\section*{Threshold pH of a hexafluoroalcohol resist polymer}

\subsection*{Problem}

A model photoresist polymer consists of identical chains of norbornane repeat units, each carrying one acidic hexafluoroalcohol group, $-\mathrm{CH_2C(CF_3)_2OH}$. In aqueous base the group ionises according to
\begin{equation}
-\mathrm{C(CF_3)_2OH} \rightleftharpoons -\mathrm{C(CF_3)_2O^-} + \mathrm{H^+}.
\end{equation}
In the critical-ionisation model a chain dissolves when at least $m$ of its $n$ groups are ionised. The critical fraction is $f=m/n$, with $0<f<1$. The following data apply:
\begin{itemize}
\item assumed groups per chain: $n=100$;
\item assumed critical number of ionised groups: $m=60$;
\item assumed acid constant of each group: $\mathrm{p}K_a=11$;
\item assumed ionic product of water: $\mathrm{p}K_w=14$;
\item standard concentration: $c^\circ=1000\ \mathrm{mol\,m^{-3}}$.
\end{itemize}
The groups ionise independently, are in equilibrium with the developer, and share the same $\mathrm{p}K_a$ at every degree of ionisation. Activity coefficients are set to one. The quantities pH, $\mathrm{p}K_a$ and $\mathrm{p}K_w$ are dimensionless.

\begin{enumerate}
\item[(a)] Find the pH at which half of the chains are expected to dissolve, and the corresponding hydroxide concentration.
\item[(b)] Find the standard width of the transition in pH, and the hydroxide concentrations one width below and one width above the threshold.
\item[(c)] Find the expected share of chains that dissolve at pH $11.3$.
\end{enumerate}
Use the large-$n$ formulas, then compare the threshold and the share in (c) with the binomial sum for the given chain.

\subsection*{Solution}

\paragraph{Ionisation of one group.} The equilibrium condition gives the ratio of ionised to neutral groups as $10^{\mathrm{pH}-\mathrm{p}K_a}$. The probability that a group is ionised is therefore
\begin{equation}
\alpha=\frac{1}{1+10^{\,\mathrm{p}K_a-\mathrm{pH}}},
\qquad
\frac{d\alpha}{d\,\mathrm{pH}}=(\ln 10)\,\alpha(1-\alpha).
\label{eq:alpha}
\end{equation}

\paragraph{Ionisation of a chain.} The number $k$ of ionised groups follows a binomial distribution with mean $n\alpha$ and variance $n\alpha(1-\alpha)$. The probability that a chain dissolves is
\begin{equation}
P=\sum_{k=m}^{n}\binom{n}{k}\alpha^k(1-\alpha)^{n-k}.
\label{eq:sum}
\end{equation}
It rises with $\alpha$, and hence with pH.

\paragraph{Threshold and width.} Let $n$ grow at fixed $f$, through values for which $nf$ is whole. The mean ionised fraction equals $f$ when $\alpha=f$. Solving Eq.~\eqref{eq:alpha} for this pH gives
\begin{equation}
\mathrm{pH}^*=\mathrm{p}K_a+\log_{10}\frac{f}{1-f}.
\label{eq:threshold}
\end{equation}
At $\alpha=f$ the standard deviation of the ionised fraction $k/n$ is $\sqrt{f(1-f)/n}$. Division by the slope $d\alpha/d\,\mathrm{pH}=(\ln 10)f(1-f)$ converts it to a pH interval:
\begin{equation}
\sigma=\frac{1}{\ln 10\,\sqrt{n f(1-f)}}.
\label{eq:width}
\end{equation}

To obtain the shape of the transition, set $\mathrm{pH}=\mathrm{pH}^*+s\sigma$ with $s$ fixed. Expansion of $\alpha$ about the threshold gives
\begin{equation}
\alpha=f+s\sqrt{\frac{f(1-f)}{n}}+O\!\left(\frac1n\right),
\qquad
\frac{nf-n\alpha}{\sqrt{n\alpha(1-\alpha)}}\longrightarrow -s .
\end{equation}
Since $\alpha$ tends to $f$, which lies strictly between 0 and 1, the Berry--Esseen form of the central limit theorem applies. It yields
\begin{equation}
P\longrightarrow \Phi(s)=\frac12\left[1+\operatorname{erf}\!\left(\frac{s}{\sqrt2}\right)\right],
\qquad
s=\frac{\mathrm{pH}-\mathrm{pH}^*}{\sigma}.
\label{eq:normal}
\end{equation}
Because $\Phi(0)=1/2$, the median threshold tends to $\mathrm{pH}^*$, and its offset vanishes even in units of $\sigma$. The width $\sigma$ is the standard deviation of the limiting normal curve.

\paragraph{(a) Threshold.} With $f=60/100=0.60$, Eq.~\eqref{eq:threshold} gives
\begin{equation}
\mathrm{pH}^*=11+\log_{10}\frac{0.60}{0.40}=11.176.
\end{equation}
The hydroxide concentration follows from the ionic product of water:
\begin{equation}
c_{\mathrm{OH}}=c^\circ\,10^{\,\mathrm{pH}-\mathrm{p}K_w}.
\label{eq:hydroxide}
\end{equation}
At the threshold it is $1.50\ \mathrm{mol\,m^{-3}}$.

\paragraph{(b) Width.} Equation~\eqref{eq:width} gives
\begin{equation}
\sigma=\frac{1}{\ln 10\,\sqrt{100\times 0.60\times 0.40}}=0.0886
\end{equation}
in pH. By Eq.~\eqref{eq:hydroxide}, the concentrations at $\mathrm{pH}^*-\sigma$ and $\mathrm{pH}^*+\sigma$ are $1.22\ \mathrm{mol\,m^{-3}}$ and $1.84\ \mathrm{mol\,m^{-3}}$. Across this interval the normal formula raises the dissolving share from $15.9\%$ to $84.1\%$.

\paragraph{(c) Share at the stated pH.} The distance from the threshold in units of the width is
\begin{equation}
s=\frac{11.3-11.176}{0.0886}=1.40.
\end{equation}
Equation~\eqref{eq:normal} then gives an expected share of $91.9\%$.

\paragraph{Comparison with the binomial sum.} For the given chain, setting $P=1/2$ in Eq.~\eqref{eq:sum} and solving numerically gives a median threshold of pH $11.166$. This lies $0.0096$ below $\mathrm{pH}^*$, which is less than one fifth of $\sigma$. At pH $11.3$ the same sum gives a share of $93.3\%$, which differs from the normal result by less than three percentage points.

The plot below shows the share of chains that dissolve against pH, from the binomial sum and from the normal formula, for $n=100$, $m=60$ and $\mathrm{p}K_a=11$. Through the steep part of the rise the binomial curve lies slightly to the left of the normal one, which reaches one half at $\mathrm{pH}^*$.

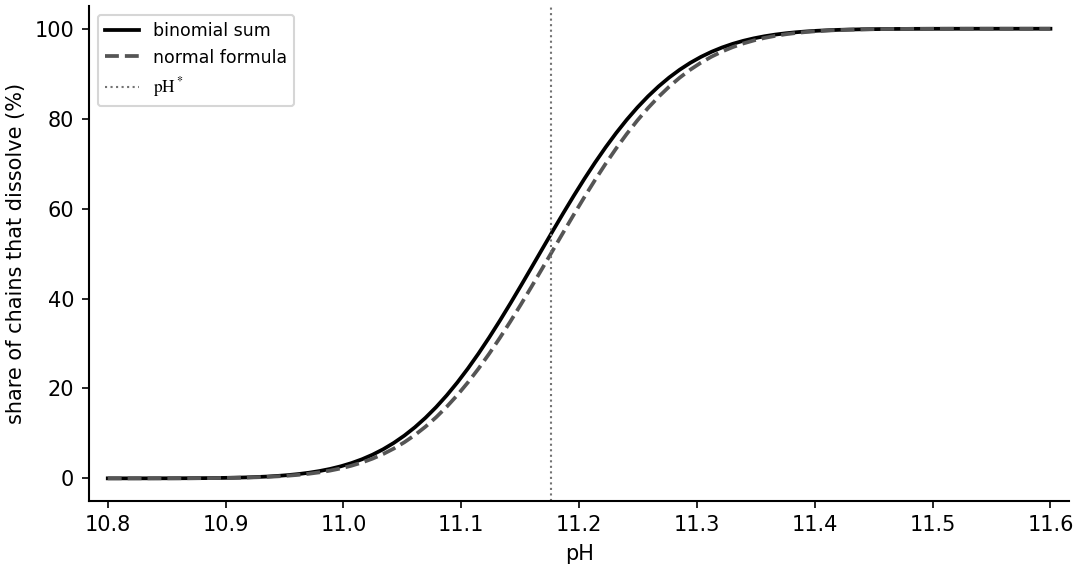

